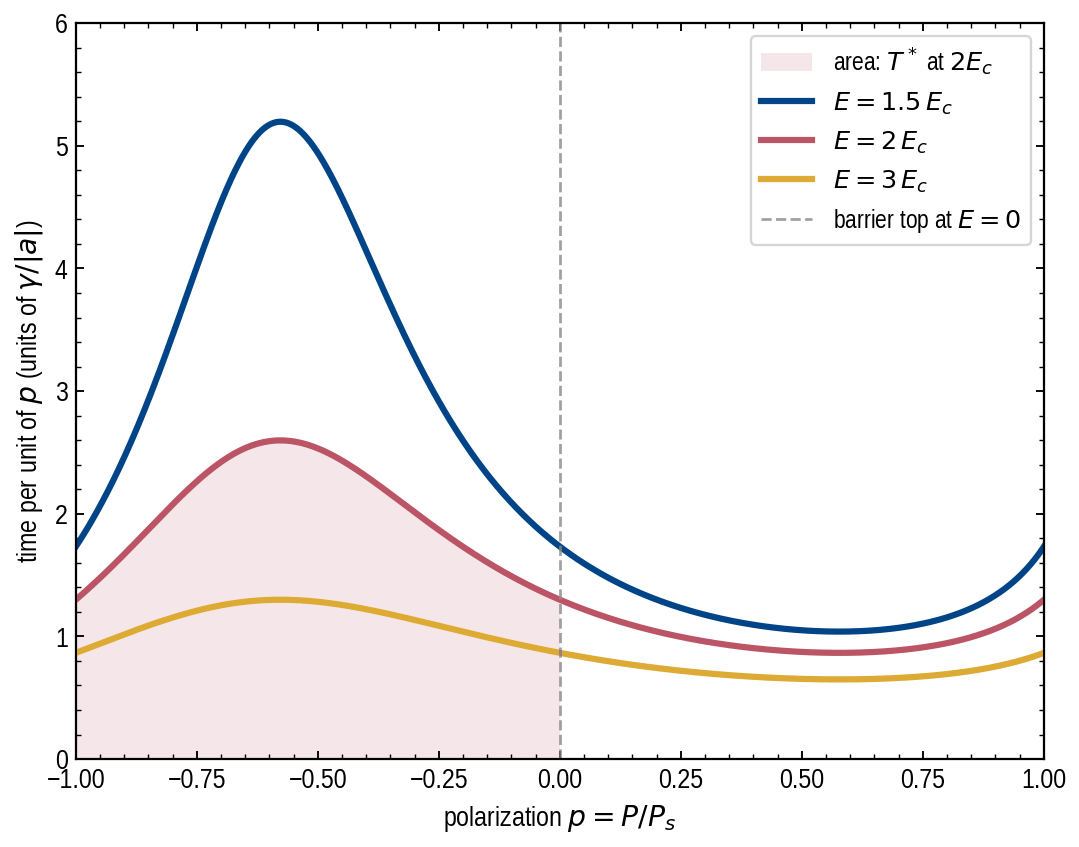

Many people expect a polarization being reversed by a field to move slowest at the top of the energy barrier. The curves put the slowest point elsewhere, and a balance of forces shows why.

Take a ferroelectric whose polarization $P$ is the same everywhere and moves against a viscosity $\gamma$, without inertia or noise. Its zero-field energy is a quartic double well with minima at $\pm P_s$ and quadratic coefficient $a<0$. With $p=P/P_s$ and time $\tau$ in units of $\gamma/|a|$,

$$\frac{dp}{d\tau}=e+p-p^3,$$

where $e$ is the scaled applied field. The plotted height is the inverse of this velocity.

**Where the field acts alone.** The internal force $p-p^3$ is the slope of the energy with its sign reversed. It vanishes in both wells and also at the barrier top, because a maximum is flat. Each curve therefore has the same height at the left edge, the dashed line and the right edge.

**Where the material resists most.** Between the left well and the barrier top, the internal force points backwards. It is strongest where the energy climbs most steeply, at $1-3p^2=0$, so $p=-1/\sqrt3$. There the curves peak. At $+1/\sqrt3$ the same force pushes forwards, which gives the minimum.

**How strong the resistance is.** Follow the $2E_c$ curve from its peak to the dashed line: the height halves, so the velocity doubles. At the peak, the material was thus cancelling half the applied field, an amount equal to $E_c$. This is what defines the coercive field of uniform reversal; real films can reverse at lower fields through domains.

The peak height therefore scales as $1/(E-E_c)$, but the height at the dashed line only as $1/E$. Compare the three curves at both places: lowering the field towards $E_c$ builds a bottleneck on the slope, while the barrier top stays quick to cross.